Minimum hybrid-bond pitch for a given overlay error: limits and scaling

1. Model and conventions

Two wafers are bonded face to face. Each carries square copper pads, set in dielectric, on a square grid of pitch p, with the pad edges along the grid axes. A site is one upper pad together with the lower pad that it is meant to contact. The upper pads have width a, the lower pads width b. Define

m = (a + b)/2, the mean width,
d = |a − b|, the split.

The narrower pad then has width m − d/2 and the wider pad m + d/2.

The upper grid is shifted by (u, v) against the lower. The overlay error δ bounds each component: every shift with |u| ≤ δ and |v| ≤ δ may occur. The shift is taken as uniform over neighbouring sites, the pad edges stay parallel, and the widths carry no tolerance of their own.

Two requirements must hold for every allowed shift.

Overlap: the two pads of a site share a rectangle at least c wide along each axis, with c > 0.

Gap: pads of different sites are at least s apart in the bond plane, with s > 0, whether they lie on the same wafer or on opposite wafers.

The setting is wafer-to-wafer copper bonding with δ = 50 nm. The design rules are assumed: c = 120 nm and s = 180 nm. The numbers below belong to this model.

2. The minimum pitch

Along one axis the lower pad occupies [−b/2, b/2] and the upper pad [u − a/2, u + a/2]. Where they meet, the common length is the smaller right end minus the larger left end:

w(u) = min(a, b, m + u, m − u) = m − max(d/2, |u|).   (1)

Together the two pads reach from the smaller left end to the larger right end, a length max(a, b, m + u, m − u) = m + max(d/2, |u|). The next site repeats this outline at distance p, which leaves the clearance

g(u) = p − m − max(d/2, |u|).   (2)

The branch d/2 is the clearance between two wide pads on one wafer. The branch |u| is the clearance between pads on opposite wafers.

Both (1) and (2) are smallest at |u| = δ. Any two sites are at least one pitch apart along one of the axes, so none of their pads come closer than g(δ). Nearest neighbours reach this distance at the shift (δ, 0). With e = max(δ, d/2), the two requirements are therefore equivalent to

m ≥ c + e,   p ≥ s + m + e.   (3)

Take both as equalities. The smallest pitch at a given split is

p(d) = c + s + max(2δ, d).   (4)

Minimising over d gives the result:

p_min = c + s + 2δ,   reached for a + b = 2(c + δ) and |a − b| ≤ 2δ.   (5)

The overlay error enters twice. It widens the pads so that the overlap survives, and it widens the space between them so that the gap survives.

Call the designs in (5) the plateau. It runs from equal pads, a = b = c + δ, to one pad of width c facing one of width c + 2δ. On the plateau the split does not affect the pitch; beyond it the pitch rises with d.

In the setting p_min = 400 nm. The plateau runs from two pads of 170 nm to a pad of 120 nm facing one of 220 nm.

Read backwards, (5) is an overlay budget: a target pitch p allows δ ≤ (p − c − s)/2. A target of 350 nm allows 25 nm. A target below c + s cannot be met at any overlay.

3. Dimensional analysis

The five lengths p, c, s, δ, d share one dimension, so they form four independent ratios. Take ℓ = c + s as the unit and define

x = 2δ/ℓ,   y = d/ℓ.

Dimensional analysis gives p/ℓ = Φ(x, y, c/s) and leaves Φ open. Equation (4) fixes it:

Φ = 1 + max(x, y).

The ratio c/s drops out. A nanometre of overlap costs as much pitch as a nanometre of gap, and on the plateau a nanometre of overlay costs twice as much. In the setting ℓ = 300 nm and x = 0.333.

The logarithmic sensitivities of p = p_min are

∂ln p/∂ln c = c/p,   ∂ln p/∂ln s = s/p,   ∂ln p/∂ln δ = 2δ/p.

They sum to 1, because p is homogeneous of degree one in the three lengths. Their values here are 0.30, 0.45 and 0.25. Halving all three lengths gives a pitch of 200 nm. Halving c and s at fixed δ gives 250 nm.

The smooth regimes of Sections 4, 5 and 8 are built on one function of a positive ratio t:

1/(1 + t)² = 1 − 2t + 3t² − …   for t < 1,   (6a)
1/(1 + t)² = t⁻²(1 − 2/t + 3/t² − …)   for t > 1.   (6b)

Series (6a) is minus the derivative of the geometric series for 1/(1 + t). Series (6b) follows from it on replacing t by 1/t. The leading terms 1 and t⁻² meet at t = 1, where the function equals 1/4. We call this point the crossover. For a piecewise law such as (4), the crossover is the point where the branch changes.

4. Small and large overlay error

The number of sites per unit area at minimum pitch is

n = 1/p_min² = n₀/(1 + x)²,   n₀ = 1/ℓ².

Small error, x ≪ 1. By (6a),

n = n₀(1 − 4δ/ℓ + 12δ²/ℓ² − …).

The design rules set the density, and the loss is linear in δ.

Large error, x ≫ 1. By (6b),

n = [1/(4δ²)](1 − ℓ/δ + 3ℓ²/(4δ²) − …).

The overlay sets the density, and the design rules enter as a correction.

The crossover x = 1 lies at δ = ℓ/2 = 150 nm, where n = n₀/4. Half of n₀ is already lost at x = √2 − 1, that is at δ = 62.1 nm. The local exponent

−∂ln n/∂ln δ = 2x/(1 + x)

rises from 0 to 2 and passes through 1 at the crossover.

Halving δ multiplies the density by

Q = [(1 + x)/(1 + x/2)]².

Expansion gives Q ≈ 1 + x for small x and Q ≈ 4(1 − 2/x) for large x. At the assumed c and s:

δ = 10 nm:   x = 0.0667,   p = 320 nm,   n = 9.77 × 10⁶ mm⁻²,   Q = 1.07
δ = 50 nm:   x = 0.333,   p = 400 nm,   n = 6.25 × 10⁶ mm⁻²,   Q = 1.31
δ = 500 nm:   x = 3.33,   p = 1300 nm,   n = 5.92 × 10⁵ mm⁻²,   Q = 2.64

The setting lies below the crossover. Removing its overlay error altogether would raise the density by the factor (1 + x)² = 1.78.

5. Small and large overlap and gap

Overlap. On the plateau the contact area of a site is smallest at the corner shift (δ, δ), where it equals c². The guaranteed fraction of the bond plane in contact is

f = c²/(c + L)²,   L = s + 2δ.

Apply (6) with t = L/c:

c ≪ L:   f ≈ (c/L)²(1 − 2c/L),
c ≫ L:   f ≈ 1 − 2L/c.

For small c the pitch tends to the floor L while the contact fraction vanishes quadratically. For large c the contact fraction tends to 1 while the density falls as 1/c².

The crossover is c = L. It is also the maximum of the product nf = c²/(c + L)⁴, whose logarithmic derivative 2/c − 4/(c + L) changes sign there. In the setting L = 280 nm and f = 9 %.

Gap. For equal pads of width c + δ, the copper fraction of each wafer face is

φ = (c + δ)²/(H + s)²,   H = c + 2δ.

Apply (6) with t = s/H:

s ≪ H:   φ ≈ [(c + δ)/H]²(1 − 2s/H),
s ≫ H:   φ ≈ [(c + δ)/s]²(1 − 2H/s).

The crossover is s = H = 220 nm, and the setting has φ = 18.1 %. For δ > 0 the fraction stays below 1 even as s → 0, since a space δ must remain between the pads. For δ much larger than c and s,

φ = (1/4)(1 + c/δ)²/[1 + ℓ/(2δ)]² ≈ (1/4)[1 + (c − s)/δ],

so the optimal equal pads tend to half the pitch.

Prescribed width-to-pitch ratio. Suppose a = b = ηp with 0 < η < 1 fixed in advance. Then (3) reads ηp ≥ c + δ and (1 − η)p ≥ s + δ, so the smallest pitch is

p = max[(c + δ)/η, (s + δ)/(1 − η)].

The first branch falls with η and the second rises. They cross at η = (c + δ)/p_min = 0.425, where p = p_min. The choice η = 1/2 gives

p = 2 max(c, s) + 2δ = p_min + |c − s|,

which is 460 nm here. Half-pitch pads are thus optimal when c = s and cost the difference otherwise.

6. Small and large split

For d ≤ 2δ the pitch (4) has no correction in d at any order. For d > 2δ the narrow pad stays inside the wide one at every allowed shift. The pitch is then c + s + d, and δ drops out. The crossover is a kink at d = 2δ = 100 nm. A split of 3δ raises the pitch to 450 nm.

Designs on the plateau share their worst case but differ in the spread of the contact area. With m = c + δ, equation (1) becomes

w(u) = c + δ − max(d/2, |u|).   (7)

The overlap ranges from c to c + δ − d/2. Hence

largest area / smallest area = [1 + (δ − d/2)/c]².

This ratio is 2.01 for equal pads in the setting. It is 1 at d = 2δ, where the contact area does not depend on the shift.

For a mean value, let u be uniformly distributed on [−δ, δ]. The mean of max(d/2, |u|) is

(1/δ)[d²/4 + (δ² − d²/4)/2] = δ/2 + d²/(8δ).

So the mean overlap is

⟨w⟩ = c + δ/2 − d²/(8δ).

A small split lowers it at second order. It falls from 145 nm for equal pads to c at the end of the plateau. At one and the same pitch, equal pads give the largest mean overlap and the split d = 2δ gives a constant overlap.

7. A floor on the pad width

Add a third requirement: neither pad may be narrower than W, that is m − d/2 ≥ W. With (3), the smallest pitch at a given split becomes

p(d) = s + e + max(c + e, W + d/2).

No term decreases with d, so equal pads are optimal:

p_W = s + δ + max(c + δ, W).   (8)

There are three regimes.

W ≤ c: the floor changes nothing.

c < W ≤ c + δ: the pitch is still p_min, but the plateau shrinks to d ≤ 2(c + δ − W).

W > c + δ: the pitch is s + δ + W, and any split raises it.

For W > c, the slope ∂p_W/∂δ changes from 1 to 2 at δ = W − c. Below this value the pads are already wide enough for the overlap, and the overlay error enters through the gap alone.

A model for W follows from thermal expansion. Each pad is a single-crystal copper column of depth h, with its top recessed by r below the bond plane. On heating by ΔT each pad must rise to that plane. The depth may not exceed κ times the pad width. The cavity is rigid and does not expand, its walls are frictionless, and the top of the column is free. The copper is linearly elastic, with stiffnesses and an expansion coefficient α that do not depend on temperature.

In the cubic crystal axes, with tension positive and B = C₁₁ + 2C₁₂, the stress τ follows from the strain ε as

τ₁₁ = C₁₁ε₁₁ + C₁₂(ε₂₂ + ε₃₃) − BαΔT,   τ₁₂ = 2C₄₄ε₁₂,

and cyclically. Take a uniform strain ε along the column and none across it.

Column along [100]: ε₁₁ = ε and the other components vanish. The normal stress on the top is C₁₁ε − BαΔT.

Column along [111]: every component of the strain tensor equals ε/3. The normal stress on the top is τ₁₁ + 2τ₁₂ = (B + 4C₄₄)ε/3 − BαΔT.

Setting the top stress to zero gives

ε = GαΔT,   G[100] = B/C₁₁,   G[111] = 3B/(B + 4C₄₄).

The stress across the column is then the same in all lateral directions: −(C₁₁ − C₁₂)ε for [100] and −2C₄₄ε for [111]. It is compressive and puts no shear on the walls or the top, so the boundary conditions are met.

The rise is εh. The conditions εh ≥ r and h ≤ κ × width give

W = r/(κGαΔT).   (9)

The floor sets the pitch when W > c + δ, that is when ΔT is below

ΔT_c = r/[κGα(c + δ)].

For ΔT < ΔT_c the pitch is s + δ + (c + δ)ΔT_c/ΔT, which diverges as 1/ΔT. For ΔT ≥ ΔT_c it stays at p_min.

Compiled room-temperature stiffnesses of copper (listed by Blaschke) are C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. The compiled expansion coefficient (Kaye and Laby) is α = 16.5 ppm/K. Assume r = 3 nm, κ = 2 and ΔT = 250 K.

[100]: G = 2.44, W = 149 nm, ΔT_c = 219 K. This is the middle regime. The pitch remains 400 nm, and the split is limited to 42 nm.

[111]: G = 1.73, W = 211 nm, ΔT_c = 310 K. This is the third regime. The pitch rises to 441 nm, and its slope in δ is 1 up to δ = 91 nm.

The pitch at a given split, p(d) = s + e + max(c + e, W + d/2), shows the three regimes when plotted without a floor and with these two floors, at δ = 50 nm, c = 120 nm and s = 180 nm. Without a floor the plateau at 400 nm extends to d = 2δ; the [100] floor ends it at d = 42 nm, and the [111] floor removes it, so that the pitch rises at once from 441 nm. Where the floor sets the pitch, the slope is 1/2 below d = 2δ, and beyond that split all three curves have slope 1.

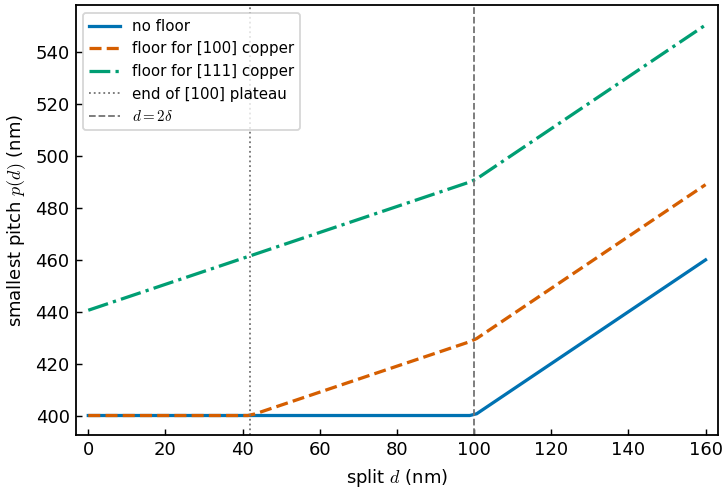

8. Small and large wafers

Return to (5), without the floor. Let the local shift vary linearly with the position (X, Y) on a wafer of radius R:

u = u₀ + MX − θY,   v = v₀ + θX + MY.

Here M is a magnification error, θ a rotation in radians, and the translations obey |u₀|, |v₀| ≤ δ₀. One pad design serves the whole wafer, and each neighbourhood is still treated as rigidly shifted.

By the Cauchy–Schwarz inequality, |MX − θY| ≤ RΓ with Γ = √(M² + θ²). Equality is reached on the rim, and the same bound holds for the other axis. Therefore

δ = δ₀ + RΓ,   p_min = ℓ + 2δ₀ + 2RΓ.   (10)

For |θ| ≪ |M|, Γ ≈ |M|[1 + θ²/(2M²)], and the roles are exchanged for |M| ≪ |θ|. The smaller of the two errors thus enters at second order, with the crossover at |θ| = |M|.

For Γ > 0 define R_c = (ℓ + 2δ₀)/(2Γ), so that p_min = 2Γ(R + R_c). Count the sites as wafer area over cell area:

S = πR²/p_min² = [π/(4Γ²)]/(1 + R_c/R)².

Apply (6) with t = R_c/R:

R ≪ R_c:   S ≈ [πR²/(ℓ + 2δ₀)²](1 − 2R/R_c),
R ≫ R_c:   S ≈ [π/(4Γ²)](1 − 2R_c/R).

On a small wafer the count grows with the area. On a large wafer the pitch grows in proportion to R, and the count saturates at π/(4Γ²), a bound independent of c, s and δ₀.

Assume R = 150 mm and δ₀ = 20 nm. The overlay of 50 nm then allows Γ = 2.00 × 10⁻⁷. With this Γ the crossover radius is R_c = 850 mm, and S = 4.42 × 10¹¹ against the bound 1.96 × 10¹³.

A temperature difference ΔT_w between the wafers at the moment of bonding gives M = α_w ΔT_w, where α_w is their expansion coefficient. With an assumed α_w = 3 ppm/K and θ = 0, a difference of 0.067 K uses up the whole allowance.

9. Random overlay

Replace the hard bound by a distribution. Let the wafer consist of N regions, each rigidly shifted. All 2N shift components are independent Gaussian variables with mean zero and standard deviation σ. Design the pads by (5) with δ = zσ.

By (7), a region fails the overlap requirement when |u| or |v| exceeds δ. Otherwise it meets both requirements. The probability that all regions pass is therefore

P = [erf(z/√2)]^(2N),   (11)

for every split on the plateau, and the pitch is p = ℓ + 2zσ.

Small z. Integrating the series of the Gaussian gives erf(z/√2) = √(2/π) z (1 − z²/6 + …). For Nz² ≪ 1,

P ≈ (2z²/π)^N (1 − Nz²/3).

Large z. The failure probability per component is q = 1 − P^(1/(2N)) = erfc(z/√2). Integration by parts gives

q = √(2/π) z⁻¹ exp(−z²/2)(1 − z⁻² + …).

Square this, take logarithms and define Λ = ln[2/(πq²)]. Then z² + ln z² = Λ + O(z⁻²), and one iteration from z² = Λ gives

z ≈ √(Λ − ln Λ).   (12)

For large N at fixed P, q ≈ −(ln P)/(2N), so Λ ≈ 2 ln N plus a constant. To leading order the overlay term of the pitch grows as 2σ√(2 ln N).

Take the target P = 0.99. Each line gives the root of (11), the estimate (12), the σ that corresponds to δ = 50 nm, and the pitch at an assumed σ = 15 nm.

N = 1:   z = 2.81,   estimate 2.80,   σ = 17.8 nm,   p = 384 nm
N = 100:   z = 4.05,   estimate 4.05,   σ = 12.3 nm,   p = 422 nm
N = 10000:   z = 5.03,   estimate 5.02,   σ = 9.95 nm,   p = 451 nm

The estimate lies within 1 % of the root in all three cases. The crossover x = 1 now falls at σ = ℓ/(2z), which is 37.0 nm for N = 100.

10. Position of the setting

Overlay: δ = 50 nm, crossover at (c + s)/2 = 150 nm.
Overlap: c = 120 nm, crossover at s + 2δ = 280 nm.
Gap: s = 180 nm, crossover at c + 2δ = 220 nm.
Wafer radius: R = 150 mm, crossover at 850 mm.

Each of the three terms c, s and 2δ is smaller than the sum of the other two. Removing any one of them therefore cannot halve the pitch of 400 nm. The gap is the largest term, so in this model a given small fractional reduction gains most when applied to s.